\textbf{Student.} Every $\mathbf d_i\times\mathbf p_i$ is an angular momentum, and a sum of commuting angular momenta is one too. So the vibrational angular momentum $\boldsymbol\pi$ must obey $[\pi_a,\pi_b]=i\hbar\,\epsilon_{abc}\pi_c$. What is there to derive?

\textbf{Lecturer.} Your argument needs all $3N$ displacement components to be independent. Vibrations have $3N-6$ coordinates. Here are the premises. A nonlinear molecule has nuclei of mass $m_i$ at equilibrium positions $\mathbf r_i$, with the centre of mass at the origin. The displacements in the molecular frame are
\begin{equation}
\sqrt{m_i}\,\mathbf d_i=\sum_k \mathbf l_{ik}Q_k,\qquad \sum_i\mathbf l_{ik}\cdot\mathbf l_{il}=\delta_{kl},
\end{equation}
with real $Q_k$, and they satisfy the Eckart conditions
\begin{equation}
\sum_i\sqrt{m_i}\,\mathbf l_{ik}=0,\qquad \sum_i\sqrt{m_i}\,\mathbf r_i\times\mathbf l_{ik}=0. \label{eckart}
\end{equation}
The momenta obey $[Q_k,P_l]=i\hbar\delta_{kl}$, and we define
\begin{equation}
\pi_a=\sum_{kl}\zeta^a_{kl}Q_kP_l,\qquad \zeta^a_{kl}=\sum_i(\mathbf l_{ik}\times\mathbf l_{il})_a. \label{pi}
\end{equation}
Letters $a,b,c,d,f$ on tensors denote Cartesian axes of the molecular frame, and repeated axis letters are summed.

\textbf{Student.} $Q$ and $P$ do not commute. Does their order in \eqref{pi} matter?

\textbf{Lecturer.} No. The cross product makes $\zeta^a_{kl}=-\zeta^a_{lk}$, so the terms with $k=l$ vanish, and for $k\ne l$ the factors commute.

\subsection*{From operators to matrices}

\textbf{Lecturer.} The product rule for commutators gives
\begin{align}
[Q_kP_l,Q_mP_n]&=Q_k[P_l,Q_m]P_n+Q_m[Q_k,P_n]P_l\nonumber\\
&=-i\hbar\,\delta_{lm}Q_kP_n+i\hbar\,\delta_{kn}Q_mP_l .
\end{align}
Multiply by $\zeta^a_{kl}\zeta^b_{mn}$ and sum. The first term yields the matrix product $\zeta^a\zeta^b$, the second $\zeta^b\zeta^a$:
\begin{equation}
[\pi_a,\pi_b]=-i\hbar\sum_{kl}[\zeta^a,\zeta^b]_{kl}\,Q_kP_l. \label{red}
\end{equation}
The question is now whether the matrices $\zeta^a$ close under commutation.

\textbf{Student.} They come from cross products, so they should.

\textbf{Lecturer.} Let us see where that breaks. Collect the $\mathbf l_{ik}$ of all nuclei into one vector $l_k$ of $3N$ components, and let $A^a$ act on such vectors by $(A^av)_i=\mathbf v_i\times\mathbf e_a$. Then $\zeta^a_{kl}=l_k\cdot A^al_l$, and $A^a$ is antisymmetric. The double cross product gives
\begin{align}
([A^a,A^b]v)_i&=(\mathbf v_i\times\mathbf e_b)\times\mathbf e_a-(\mathbf v_i\times\mathbf e_a)\times\mathbf e_b\nonumber\\
&=\mathbf e_b(\mathbf v_i\cdot\mathbf e_a)-\mathbf e_a(\mathbf v_i\cdot\mathbf e_b)
=-\mathbf v_i\times(\mathbf e_a\times\mathbf e_b),
\end{align}
that is, $[A^a,A^b]=-\epsilon_{abc}A^c$. These matrices do close. But
\begin{equation}
(\zeta^a\zeta^b)_{kl}=\sum_m(l_k\cdot A^al_m)(l_m\cdot A^bl_l) \label{prod}
\end{equation}
has a sum over vibrations in the middle, and the vibrations do not span the whole $3N$-dimensional space.

\subsection*{What the vibrations leave out}

\textbf{Student.} Then add the missing vectors.

\textbf{Lecturer.} They are the translations $t_d$, with parts $\sqrt{m_i}\,\mathbf e_d$, and the rotations $s_d$, with parts $\sqrt{m_i}\,\mathbf e_d\times\mathbf r_i$. Conditions \eqref{eckart} make both orthogonal to every $l_k$. Since the centre of mass is at the origin, $t_d\cdot s_f=0$. Their other products are
\begin{equation}
t_d\cdot t_f=M_{\rm tot}\,\delta_{df},\qquad s_d\cdot s_f=\sum_im_i(\mathbf e_d\times\mathbf r_i)\cdot(\mathbf e_f\times\mathbf r_i)=(I_0)_{df},
\end{equation}
where $M_{\rm tot}$ is the total mass and $I_0$ the equilibrium inertia tensor, which is invertible for a nonlinear molecule. So these six vectors and the $3N-6$ vectors $l_k$ form a basis, and
\begin{equation}
\sum_m l_ml_m^{T}=1-\frac{1}{M_{\rm tot}}\,t_dt_d^{T}-s_d\,(I_0^{-1})_{df}\,s_f^{T}. \label{complete}
\end{equation}

\textbf{Student.} So there are two corrections to \eqref{prod}.

\textbf{Lecturer.} The translational one vanishes:
\begin{equation}
t_d\cdot A^bl_l=\mathbf e_d\cdot\Big[\Big(\sum_i\sqrt{m_i}\,\mathbf l_{il}\Big)\times\mathbf e_b\Big]=0 .
\end{equation}
For the rotational one we need the derivative of the inertia tensor $I_{ab}=\sum_im_i(\delta_{ab}|\mathbf r_i+\mathbf d_i|^2-(\mathbf r_i+\mathbf d_i)_a(\mathbf r_i+\mathbf d_i)_b)$:
\begin{equation}
(a_k)_{ab}=\Big(\frac{\partial I_{ab}}{\partial Q_k}\Big)_0
=2\sum_i\sqrt{m_i}\,\big[\delta_{ab}\,\mathbf r_i\cdot\mathbf l_{ik}-(\mathbf r_i)_a(\mathbf l_{ik})_b\big]. \label{adef}
\end{equation}
Differentiation gives the two terms $(\mathbf r_i)_a(\mathbf l_{ik})_b$ and $(\mathbf l_{ik})_a(\mathbf r_i)_b$. Their mass-weighted sums are equal by the second condition in \eqref{eckart}, which is why one of them appears with a factor 2. The matrix $a_k$ is symmetric. Now
\begin{align}
s_d\cdot A^bl_l&=\sum_i\sqrt{m_i}\,(\mathbf e_d\times\mathbf r_i)\cdot(\mathbf l_{il}\times\mathbf e_b)\nonumber\\
&=\sum_i\sqrt{m_i}\,\big[(\mathbf l_{il})_d(\mathbf r_i)_b-\delta_{db}\,\mathbf r_i\cdot\mathbf l_{il}\big]=-\tfrac12(a_l)_{db}.
\end{align}

\textbf{Student.} And the factor on the left, $l_k\cdot A^as_d$? Surely it has the same sign.

\textbf{Lecturer.} The opposite one. Antisymmetry of $A^a$ gives $l_k\cdot A^as_d=-s_d\cdot A^al_k=+\tfrac12(a_k)_{ad}$. Insert both factors and \eqref{complete} into \eqref{prod}. The minus sign of \eqref{complete} meets the minus sign of the right factor:
\begin{equation}
(\zeta^a\zeta^b)_{kl}=l_k\cdot A^aA^bl_l+\tfrac14\,(a_kI_0^{-1}a_l)_{ab}.
\end{equation}
Subtract the same expression with $a$ and $b$ exchanged. All three matrices in the last term are symmetric, so $(a_kI_0^{-1}a_l)_{ba}=(a_lI_0^{-1}a_k)_{ab}$, and
\begin{equation}
[\zeta^a,\zeta^b]_{kl}=-\epsilon_{abc}\zeta^c_{kl}+\tfrac14\,(a_kI_0^{-1}a_l-a_lI_0^{-1}a_k)_{ab}. \label{zcomm}
\end{equation}
With \eqref{red} this becomes
\begin{equation}
\boxed{[\pi_a,\pi_b]=i\hbar\,\epsilon_{abc}\pi_c-\frac{i\hbar}{4}\sum_{kl}(a_kI_0^{-1}a_l-a_lI_0^{-1}a_k)_{ab}\,Q_kP_l.} \label{main}
\end{equation}

\textbf{Student.} Could the second term cancel in the sum over $k$ and $l$?

\textbf{Lecturer.} The operators $Q_kP_l$ are linearly independent, so it vanishes if and only if every coefficient does. When some coefficient is nonzero, $\boldsymbol\pi$ is not an angular momentum. The failure comes from the rotations: $A^b$ carries a vibration partly into a rotation, and that part is missing from \eqref{prod}.

\subsection*{One degenerate pair}

\textbf{Student.} Yet an E mode is said to carry an angular momentum.

\textbf{Lecturer.} Take a molecule with a threefold axis $z$ and a pair $Q_{ta},Q_{tb}$ of type E, which the threefold rotation $R$ mixes by a $2\times2$ rotation matrix $O$. Projection on the pair means keeping the terms $Q_kP_l$ with both indices in it. Consider the vector $\boldsymbol\zeta=\sum_i\mathbf l_{i,ta}\times\mathbf l_{i,tb}$. Rotating all vectors and permuting the equivalent nuclei turns it into $R\boldsymbol\zeta$. The same operation mixes the pair by $O$, which multiplies $\boldsymbol\zeta$ by $\det O=1$. So $R\boldsymbol\zeta=\boldsymbol\zeta$, and $\boldsymbol\zeta$ lies along $z$. With $\zeta_t=\zeta^z_{ta,tb}$ the projections are
\begin{equation}
\pi_x\to0,\quad \pi_y\to0,\quad \pi_z\to\zeta_t\,\ell_t,\qquad \ell_t=Q_{ta}P_{tb}-Q_{tb}P_{ta}. \label{proj}
\end{equation}

\textbf{Student.} One component alone. In what sense is $\ell_t$ a true angular momentum?

\textbf{Lecturer.} In the sense of a plane. It generates rotations of the pair, $[\ell_t,Q_{ta}]=i\hbar Q_{tb}$ and $[\ell_t,Q_{tb}]=-i\hbar Q_{ta}$. With $Q_{ta}=\rho\cos\chi$ and $Q_{tb}=\rho\sin\chi$ it is $-i\hbar\,\partial/\partial\chi$, and single-valued functions $e^{in\chi}$ give the eigenvalues $n\hbar$ with integer $n$. The projected $\pi_z$ has the eigenvalues $\zeta_tn\hbar$.

\textbf{Student.} Now I have you. The projected $\pi_x$ and $\pi_y$ are zero, so they commute. But \eqref{main} leaves something on the right.

\textbf{Lecturer.} The projection of a product is not the product of the projections: in \eqref{prod} the middle index $m$ runs over modes outside the pair. The projected commutator follows from \eqref{main}. Its coefficients are antisymmetric in $k$ and $l$, so
\begin{equation}
[\pi_x,\pi_y]\to i\hbar(\zeta_t-D_t)\,\ell_t,\quad
D_t=\tfrac14\,(a_{ta}I_0^{-1}a_{tb}-a_{tb}I_0^{-1}a_{ta})_{xy}. \label{D}
\end{equation}
An angular momentum would have $D_t=0$.

\subsection*{The E modes of a model ammonia}

\textbf{Student.} Then show me a $D_t$ for NH$_3$.

\textbf{Lecturer.} For a model of it. The masses are $m=1.008$ amu for H and $M=14.003$ amu for N. The cosine between each bond and the axis is assumed to be $c=0.37$, with $s=\sqrt{1-c^2}$. Springs join N to each H, and weaker ones join the H atoms, with an assumed ratio of force constants $\kappa=0.1$. The units are the amu, the bond length and the N--H force constant. The bonds point along $\mathbf u_i=(s\cos\varphi_i,s\sin\varphi_i,c)$ with $\varphi_i=0,2\pi/3,4\pi/3$.

Let $S_1$ be built from the N--H stretches and $S_2$ from the H--H stretches, each labelled by the opposite atom. Partner $a$ has the weights $(2,-1,-1)/\sqrt6$, partner $b$ the weights $(0,1,-1)/\sqrt2$. Their gradients $g$, times the square root of the atom's mass, are
\begin{equation*}
\begin{array}{c|cccc}
 & \mathrm N & \mathrm H_1 & \mathrm H_2 & \mathrm H_3\\ \hline
g_{1a} & -\sqrt{3/2}\,s\,\mathbf e_x & 2\mathbf u_1/\sqrt6 & -\mathbf u_2/\sqrt6 & -\mathbf u_3/\sqrt6\\
g_{1b} & -\sqrt{3/2}\,s\,\mathbf e_y & 0 & \mathbf u_2/\sqrt2 & -\mathbf u_3/\sqrt2\\
g_{2a} & 0 & \frac{(-2,0,0)}{2\sqrt2} & \frac{(1,\sqrt3,0)}{2\sqrt2} & \frac{(1,-\sqrt3,0)}{2\sqrt2}\\
g_{2b} & 0 & \frac{(0,2,0)}{2\sqrt2} & \frac{(\sqrt3,-1,0)}{2\sqrt2} & \frac{(-\sqrt3,-1,0)}{2\sqrt2}
\end{array}
\end{equation*}
Scalar products within one partner give $G_{ij}$, and the $z$ components of $\sum g_{ia}\times g_{jb}$ give $C_{ij}$:
\begin{align}
G_{11}&=\frac1m+\frac{3s^2}{2M}, & G_{12}&=-\frac{\sqrt3\,s}{2m}, & G_{22}&=\frac{3}{2m},\nonumber\\
C_{11}&=\frac{3s^2}{2M}, & C_{12}&=C_{21}=\frac{\sqrt3\,s}{2m}, & C_{22}&=-\frac{3}{2m}.
\end{align}

\textbf{Student.} And the normal modes?

\textbf{Lecturer.} Write $l_{ta}=n_1g_{1a}+n_2g_{2a}$, and $l_{tb}$ with the same $n_j$. The mass-weighted force-constant matrix acts on partner $a$ as $g_{1a}g_{1a}^T+\kappa\,g_{2a}g_{2a}^T$, because the gradients of other symmetry are orthogonal to it. The eigenvalue condition is therefore $G_{11}n_1+G_{12}n_2=\lambda n_1$ and $\kappa(G_{12}n_1+G_{22}n_2)=\lambda n_2$, so that
\begin{equation}
\lambda^2-(G_{11}+\kappa G_{22})\lambda+\kappa(G_{11}G_{22}-G_{12}^2)=0,\qquad \frac{n_2}{n_1}=\frac{\lambda-G_{11}}{G_{12}},
\end{equation}
with the normalisation $G_{11}n_1^2+2G_{12}n_1n_2+G_{22}n_2^2=1$ and $n_1>0$. Then $\zeta_t=C_{11}n_1^2+2C_{12}n_1n_2+C_{22}n_2^2$.

For $a_k$, a spring of length $L$ along the unit vector $\mathbf e$ contributes $2L(1-\mathbf e\mathbf e^T)$ to \eqref{adef}, since its gradients are $\pm\mathbf e$ at its two ends. The H--H length is $\sqrt3\,s$. The weights sum to zero, so the unit matrix drops out and
\begin{equation}
a_{ta}=\begin{pmatrix}p&0&q\\0&-p&0\\q&0&0\end{pmatrix},\qquad
a_{tb}=\begin{pmatrix}0&-p&0\\-p&0&q\\0&q&0\end{pmatrix},
\end{equation}
\begin{equation}
p=\sqrt{\tfrac32}\,(-s^2n_1+\sqrt3\,s\,n_2),\qquad q=-\sqrt6\,s\,c\,n_1 .
\end{equation}
With $I_z=3ms^2$ and $I_x=I_y=\tfrac32ms^2+3mMc^2/(M+3m)$, equation \eqref{D} becomes
\begin{equation}
D_t=\frac14\Big(\frac{q^2}{I_z}-\frac{2p^2}{I_x}\Big).
\end{equation}
The two E pairs of the model give
\begin{center}
\begin{tabular}{lcccc}
pair & $\lambda$ & $\zeta_t$ & $D_t$ & $\zeta_t-D_t$\\ \hline
upper & $1.15$ & $-0.0365$ & $-0.311$ & $0.275$\\
lower & $0.0851$ & $-0.170$ & $-0.378$ & $0.208$
\end{tabular}
\end{center}

\textbf{Student.} The last column does not even have the sign of $\zeta_t$.

\textbf{Lecturer.} So in this model the second term of \eqref{main} outweighs the first within each pair. The three components of $\boldsymbol\pi$ do not close, while the projected $\pi_z$ is $\zeta_t\ell_t$, with eigenvalues $-0.0365\,n\hbar$ for the upper pair and $-0.170\,n\hbar$ for the lower.

The ratio of force constants $\kappa$ is varied in the plot for the upper pair, with $m=1.008$ amu, $M=14.003$ amu and $c=0.37$ held fixed. As $\kappa$ grows, $\zeta_t$ falls from positive to negative values, while $\zeta_t-D_t$ also falls but stays positive. The two curves would coincide for an angular momentum, and they stay apart over the whole range.

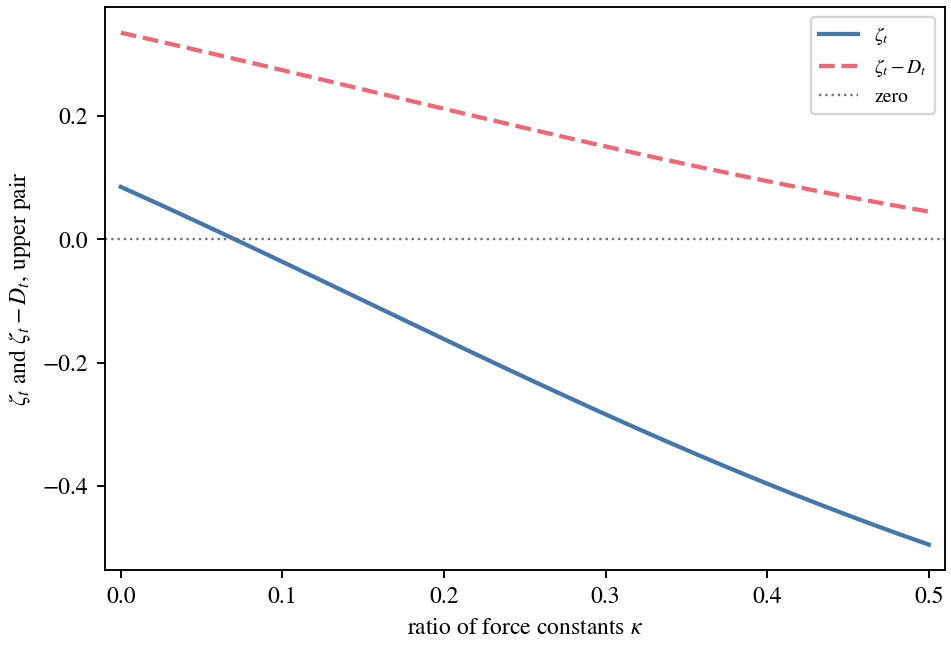

